# Two-state Bloch equation and the intruder threshold

**Premises.** The Hamiltonian is real and symmetric in two orthonormal states: a model state $|p\rangle$ and an external state $|q\rangle$. Its elements are

$$H_{pp}=a,\qquad H_{qq}=a+D,\qquad H_{pq}=H_{qp}=v,$$

with $D\neq0$ and $v\neq0$. The ratio $g=v/D$ may have either sign. An external state is called an intruder for a given solution method when its gap $|D|$ is too small, at fixed $v$, for that method to converge.

## Comment 1. Where the quadratic term comes from

The wave operator $\Omega$ maps the model space onto an eigenstate. In intermediate normalization it acts as

$$\Omega|p\rangle=|p\rangle+X|q\rangle,\qquad \Omega|q\rangle=0 .$$

The Bloch equation is $H\Omega=\Omega H\Omega$. Applied to $|p\rangle$, its left side is

$$H\Omega|p\rangle=(a+vX)|p\rangle+\big(v+(a+D)X\big)|q\rangle .$$

A further $\Omega$ removes the $|q\rangle$ part, so the right side is $(a+vX)(|p\rangle+X|q\rangle)$. The $|p\rangle$ components agree identically. The $|q\rangle$ components give $v+(a+D)X=(a+vX)X$, that is

$$v+DX-vX^2=0 .$$

The quadratic term is thus the energy shift $vX$ multiplied by the amplitude $X$. The energy is $E=a+vX$.

## Comment 2. Which root is the small one

The roots are $X=[D\mp\sqrt{D^2+4v^2}]/(2v)$. The upper sign gives the small root if $D>0$, the lower sign if $D<0$. Written with $g$, the small root has one form for both cases:

$$X_s=\frac{1-\sqrt{1+4g^2}}{2g}.$$

The product of the roots is $-1$ and their sum is $1/g\neq0$, so their magnitudes differ and $|X_s|<1$. The small root therefore belongs to the eigenstate with the larger weight on $|p\rangle$.

## Comment 3. Why the perturbation series stops at one half

Take the diagonal of $H$ as zeroth order and the coupling as the perturbation. Replacing $v$ by $\lambda v$ replaces $g$ by $\lambda g$, so the series in $\lambda$, taken at $\lambda=1$, is the power series of $X_s$ in $g$. The binomial theorem gives, for $|x|<1/4$,

$$\frac{1-\sqrt{1-4x}}{2x}=\sum_{n=0}^{\infty}c_nx^n,\qquad c_n=\frac{(2n)!}{n!\,(n+1)!}.$$

Setting $x=-g^2$ and multiplying by $-g$ yields

$$X_s=-\sum_{n=0}^{\infty}(-1)^nc_n\,g^{2n+1}=-g+g^3-2g^5+\dots$$

Since $c_{n+1}/c_n=2(2n+1)/(n+2)\to4$, the ratio of successive terms tends to $4g^2$ in magnitude. The series converges for $|g|<1/2$ and diverges for $|g|>1/2$.

The edge needs its own argument. For $0<x<1/4$ the terms $c_nx^n$ are positive, so each partial sum is at most

$$\frac{1-\sqrt{1-4x}}{2x}=\frac{2}{1+\sqrt{1-4x}}\le2 .$$

Letting $x\to1/4$ in a partial sum keeps the bound. Hence $\sum c_n4^{-n}$ converges, and the series for $X_s$ converges absolutely at $|g|=1/2$. Abel's theorem identifies its sum with $X_s$. The condition is $|v/D|\le1/2$, edge included.

## Comment 4. What the Jacobi iteration does near the root

The iteration solves for the linear term and takes the quadratic term from the previous step:

$$DX_{n+1}=vX_n^2-v,\qquad X_{n+1}=g(X_n^2-1),\qquad X_0=0 .$$

Subtracting $X_s=g(X_s^2-1)$ gives the error law

$$X_{n+1}-X_s=g(X_n+X_s)(X_n-X_s).$$

Near the root the error is multiplied by

$$2gX_s=1-\sqrt{1+4g^2}.$$

Its magnitude is below 1 when $\sqrt{1+4g^2}<2$, that is when $|g|<\sqrt3/2$. Above that value a small nonzero error grows, and the iteration can converge to $X_s$ only if some iterate equals $X_s$.

The magnitude of the factor per step is plotted against $|v/D|$ for both methods: the limiting ratio $4g^2$ of successive terms for the series, and the error factor $|1-\sqrt{1+4g^2}|$ near the root for the Jacobi iteration. The series curve crosses 1 at $|v/D|=1/2$, the Jacobi curve only at $|v/D|=\sqrt3/2$. Between the two crossings the series diverges while the iteration still contracts small errors.

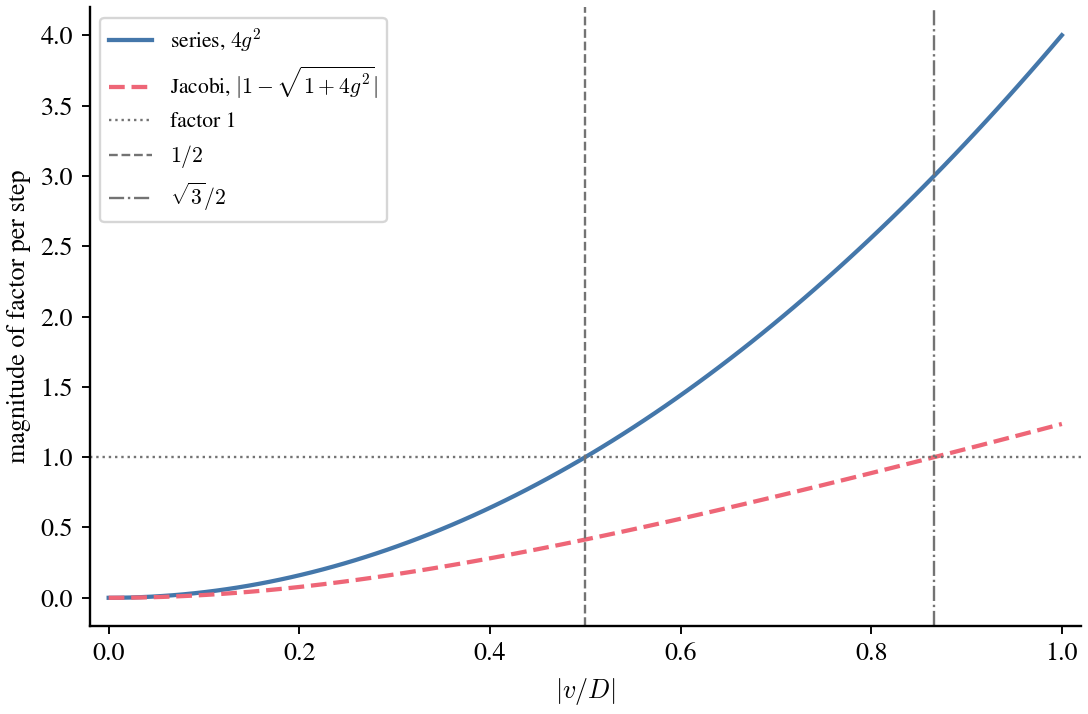

The error law also fixes the link with Comment 3. Both $X_n$ and $X_s$ are of order $g$ or higher, so each step raises the order of the error by two. By induction $X_n$ reproduces the series through $g^{2n-1}$.

## Comment 5. Why the start at zero reaches the root

A slope condition covers a neighbourhood of the root. To cover $X_0=0$, set $z_n=gX_n$ and $s=g^2$. Then

$$z_{n+1}=f(z_n),\qquad f(z)=z^2-s,\qquad z_0=0,$$

and the small root becomes $z_s=(1-\sqrt{1+4s})/2$.

Let $0<s\le1$. For $z$ in $J=[-s,0]$, $f(z)$ lies between $-s$ and $s^2-s\le0$, so $f$ maps $J$ into itself. On $J$ the function $f$ decreases, hence $f(f(z))$ increases. Because $z_2\le z_0$, the even iterates never rise and the odd iterates never fall. Both sequences are bounded, so each has a limit, and by continuity each limit solves $f(f(z))=z$. This equation factorizes:

$$f(f(z))-z=(z^2-z-s)(z^2+z+1-s).$$

- **For $s<3/4$** the second factor has discriminant $4s-3<0$ and no real zero. The first factor has one zero in $J$, namely $z_s$. Both limits equal $z_s$.
- **For $s=3/4$** the second factor has the double zero $-1/2$, which equals $z_s$. Both limits again equal $z_s$.
- **For $3/4<s\le1$** the second factor has the zero $z_+=(-1+\sqrt{4s-3})/2$, with $-1/2<z_+\le0$. Since $f(f(z))$ increases on $J$ and $z_0\ge z_+$, all even iterates stay at or above $z_+$. But $z_s<-1/2$, so the iteration does not converge to the root.

The start $X_0=0$ therefore converges to $X_s$ for $|v/D|\le\sqrt3/2$, edge included, and fails from there up to $|v/D|=1$.

## Comment 6. The exception above the threshold

For $s>1$ an iterate can hit the root. Let $s$ solve $s^3-2s^2+2s-2=0$; the left side is $-1$ at $s=1$ and $2$ at $s=2$, so a solution lies between. Put $y=s-s^2<0$. Then

$$y^2-y-s=s(s^3-2s^2+2s-2)=0,$$

so $y=z_s$. The iteration gives $z_1=-s$, $z_2=s^2-s=-y$ and $z_3=y^2-s=y$. It lands on the root at the third step, at $|v/D|=$ 1.24. The root still repels there: any small nonzero error grows.

## Comment 7. Why the two thresholds differ

The series has to converge on a whole disk of complex $\lambda$. The square root has branch points where $4\lambda^2g^2=-1$, at imaginary $\lambda$. There the two roots merge and the error factor $1-\sqrt{1+4\lambda^2g^2}$ equals $+1$. The Jacobi iteration at real coupling meets no such point; its root loses stability where the error factor equals $-1$. In terms of the gap, the external state becomes an intruder

- for the series when $|D|<2|v|$;
- for the Jacobi iteration near the root when $|D|<2|v|/\sqrt3$.

## Illustration. A Hubbard dimer at varying $U/t$

Take a model pair of dangling-bond orbitals in a semiconductor, one orbital per site, holding two electrons. The Hamiltonian has hopping element $-t$ and on-site repulsion $U$, with $t,U>0$ and site energies zero. With creation operators $a^\dagger_{i\sigma}$ and vacuum $|0\rangle$, choose

$$|p\rangle=\tfrac{1}{\sqrt2}\big(a^\dagger_{1\uparrow}a^\dagger_{2\downarrow}+a^\dagger_{2\uparrow}a^\dagger_{1\downarrow}\big)|0\rangle,\qquad
|q\rangle=\tfrac{1}{\sqrt2}\big(a^\dagger_{1\uparrow}a^\dagger_{1\downarrow}+a^\dagger_{2\uparrow}a^\dagger_{2\downarrow}\big)|0\rangle .$$

Hopping turns each term of $|p\rangle$ into both terms of $|q\rangle$, and the reverse, each with factor $-t$. Hence

$$H|p\rangle=-2t|q\rangle,\qquad H|q\rangle=U|q\rangle-2t|p\rangle .$$

The two states are closed under $H$, with $a=0$, $D=U$, $v=-2t$ and $g=-2t/U$. The series converges for $U/t\ge4$, and the Jacobi iteration from zero converges for $U/t\ge4/\sqrt3$.

With an assumed hopping $t=$ 0.1 eV these bounds are $U=$ 0.400 eV and $U=$ 0.231 eV. Three assumed repulsions sample the three regimes. $S_8$ denotes the first eight terms of the series, through $g^{15}$, the order that $X_8$ reproduces.

| $U$ (eV) | $U/t$ | $\lvert v/D\rvert$ | $X_s$ | $X_7$ | $X_8$ | $S_8$ |
|---|---|---|---|---|---|---|
| 0.5 | 5 | 0.400 | 0.351 | 0.351 | 0.351 | 0.351 |
| 0.3 | 3 | 0.667 | 0.500 | 0.515 | 0.490 | −0.0817 |
| 0.22 | 2.20 | 0.909 | 0.591 | 0.868 | 0.225 | −74.4 |

In the first row both methods converge. In the second the series diverges while the iteration converges. In the third both fail, and the even and odd iterates stay apart.

For the second row the energy $E=-2tX_s$ is −0.100 eV. The eighth iterate gives −0.0979 eV, and the eight-term series gives 0.0163 eV. The external state at this $U$ is an intruder for the series and not for the iteration.